\paragraph{The data.}
A methyl radical trapped in methanol glass at 77 K abstracts an atom from the methyl group of a neighbouring molecule. The atom is H, D or T, with mass number $m=1,2,3$. For this exercise, made-up values of $L_m=-\ln(k_m\cdot 1\,\mathrm{s})$ stand for the output of a rate calculation:
\begin{equation}
L_1=5.02,\qquad L_2=12.03,\qquad L_3=17.45.
\end{equation}
Each has an independent standard error $\sigma=0.05$. Which mass law produced them, and how high is the barrier? The masses are taken as $1:2:3$, and the transferred mass alone distinguishes the isotopes.

\paragraph{Two exponents, one piece of information.}
Define
\begin{equation}
S=\frac{\ln(k_1/k_3)}{\ln(k_1/k_2)},\qquad
\widetilde S=\frac{\ln(k_1/k_3)}{\ln(k_2/k_3)} .
\end{equation}
Since $\ln(k_1/k_2)+\ln(k_2/k_3)=\ln(k_1/k_3)$, we have $1/S+1/\widetilde S=1$. The second exponent therefore adds no independent test. The data give
\begin{equation}
S=\frac{L_3-L_1}{L_2-L_1}=1.773,\qquad \widetilde S=\frac{S}{S-1}=2.29.
\end{equation}

\paragraph{One family for three regimes.}
Let $L_m=bm^p-C$, with $b$ and $C$ independent of mass and $bp>0$. Then
\begin{equation}
S(p)=\frac{3^p-1}{2^p-1}.
\label{eq:family}
\end{equation}
\begin{itemize}
\item Loss of a reactant zero-point energy proportional to $m^{-1/2}$ has $p=-1/2$, so $S=1.44$.
\item The Wigner factor is $1+w/m$, with $w=u^2/24$, $u=\hbar\omega_b/k_BT$ and $\omega_b$ the barrier frequency for H. To first order in $w$ its logarithm is $w/m$. Hence $p=-1$, $S=4/3$ and $\widetilde S=4$.
\item An exponent proportional to $\sqrt m$ has $p=1/2$, so $S=1.77$ and $\widetilde S=2.30$.
\end{itemize}

\paragraph{Why $S$ is not monotonic in tunnelling.}
Add a small Wigner term to a fixed zero-point term $z(1-m^{-1/2})$, $z>0$. The exponent becomes a weighted mean,
\begin{equation}
S=\frac{P\,S(-1/2)+Q\,(4/3)}{P+Q},\qquad P=z(1-2^{-1/2}),\quad Q=\frac{w}{2}.
\end{equation}
It falls from $S(-1/2)$ as $w$ grows. A path that ends in the $\sqrt m$ regime must then rise to 1.77.

\paragraph{Why zero-point energy does not spoil the $\sqrt m$ law.}
Take a parabolic barrier $V_0-\kappa_bx^2/2$ and a harmonic reactant well of force constant $\kappa_0$, both the same for all isotopes. Let reaction start from the lowest level, $E=\hbar\omega_{0,m}/2<V_0$, measured from the well bottom, with both turning points on the parabola. The semiclassical exponent is
\begin{equation}
\theta_m=\frac{2\pi(V_0-E)}{\hbar\omega_{b,m}}
=B\sqrt m-\pi\sqrt{\frac{\kappa_0}{\kappa_b}},\qquad B=\frac{2\pi V_0}{\hbar\omega_b}.
\end{equation}
Both frequencies scale as $m^{-1/2}$, so the zero-point contribution is independent of mass. With $k_m=Fe^{-\theta_m}$ and a common prefactor $F$, it joins the constant $C$.

\paragraph{Why the inversion for $p$ is unique.}
For $p\neq0$, Eq.~(\ref{eq:family}) equals
\begin{equation}
S(p)=1+\frac{\int_{\ln2}^{\ln3}e^{pt}\,dt}{\int_0^{\ln2}e^{pt}\,dt},
\end{equation}
which also supplies the limit at $p=0$. The logarithmic derivative of the fraction is the mean of $t$ over the upper interval minus that over the lower one, both weighted by $e^{pt}$. It is positive, so $S$ increases with $p$. Solving for the observed $S$ gives $p=0.514$.

The exponent $S$ is plotted against the mass power $p$ for masses $1:2:3$, with the three regimes marked on the curve. The horizontal line at the value from the data, $S=1.773$, meets the curve close to the $\sqrt m$ point and lies well above the other two.

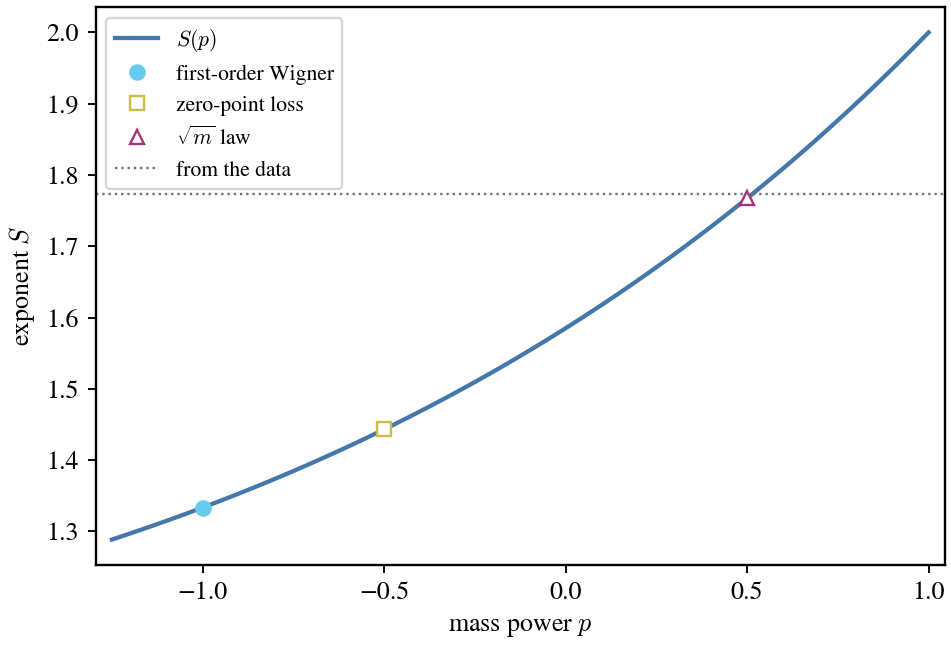

\paragraph{How the errors reach $p$.}
The two logarithmic ratios share $L_1$, so their errors are correlated. Differentiating $S$ with respect to the three independent $L_m$ gives, to first order,
\begin{equation}
\sigma_S=\frac{\sigma\sqrt{2S^2-2S+2}}{L_2-L_1},\qquad
\sigma_p=\frac{\sigma_S}{dS/dp},
\end{equation}
\begin{equation}
\frac{dS}{dp}=S\left[\frac{3^p\ln3}{3^p-1}-\frac{2^p\ln2}{2^p-1}\right].
\end{equation}
Treating the ratios as independent would replace the radicand by $2S^2+2$ and overstate the error. Here $\sigma_S=0.016$ and $\sigma_p=0.037$. The value $p=1/2$ lies within one standard error; the zero-point value of $S$ lies 21 standard errors below the datum.

\paragraph{From slope to barrier.}
Now fix $p=1/2$ and fit $L_m=B\sqrt m-C$ by least squares. With $x_m=\sqrt m$ and mean $\bar x$,
\begin{equation}
B=\frac{\sum_m(x_m-\bar x)L_m}{\sum_m(x_m-\bar x)^2},\qquad
\sigma_B=\frac{\sigma}{\sqrt{\sum_m(x_m-\bar x)^2}} .
\end{equation}
This yields $B=16.98\pm0.10$. An assumed barrier wavenumber of 1000 cm$^{-1}$ for H converts it to
\begin{equation}
V_0=\frac{B\hbar\omega_b}{2\pi}=(0.3350\pm0.0019)\ \mathrm{eV}.
\end{equation}
The error holds at fixed $\omega_b$; a relative change in $\omega_b$ changes $V_0$ by the same fraction. The same wavenumber gives $w=14.5$, and $w/m>1$ for all three isotopes, so the first-order Wigner exponent has no basis here.

\paragraph{What the error bar omits.}
If $F\propto m^{-1/2}$, as for an attempt frequency, then $L_m-\frac12\ln m$ must be fitted instead. The slope drops by
\begin{equation}
\Delta B=\frac{\sum_m(x_m-\bar x)\ln m}{2\sum_m(x_m-\bar x)^2}=0.75,
\end{equation}
and $V_0$ by 0.0149 eV, more than the propagated standard error. This second fit predicts $S=1.758$, within two standard errors of the datum. At that level $S$ identifies the tunnelling regime but does not decide between the two prefactors.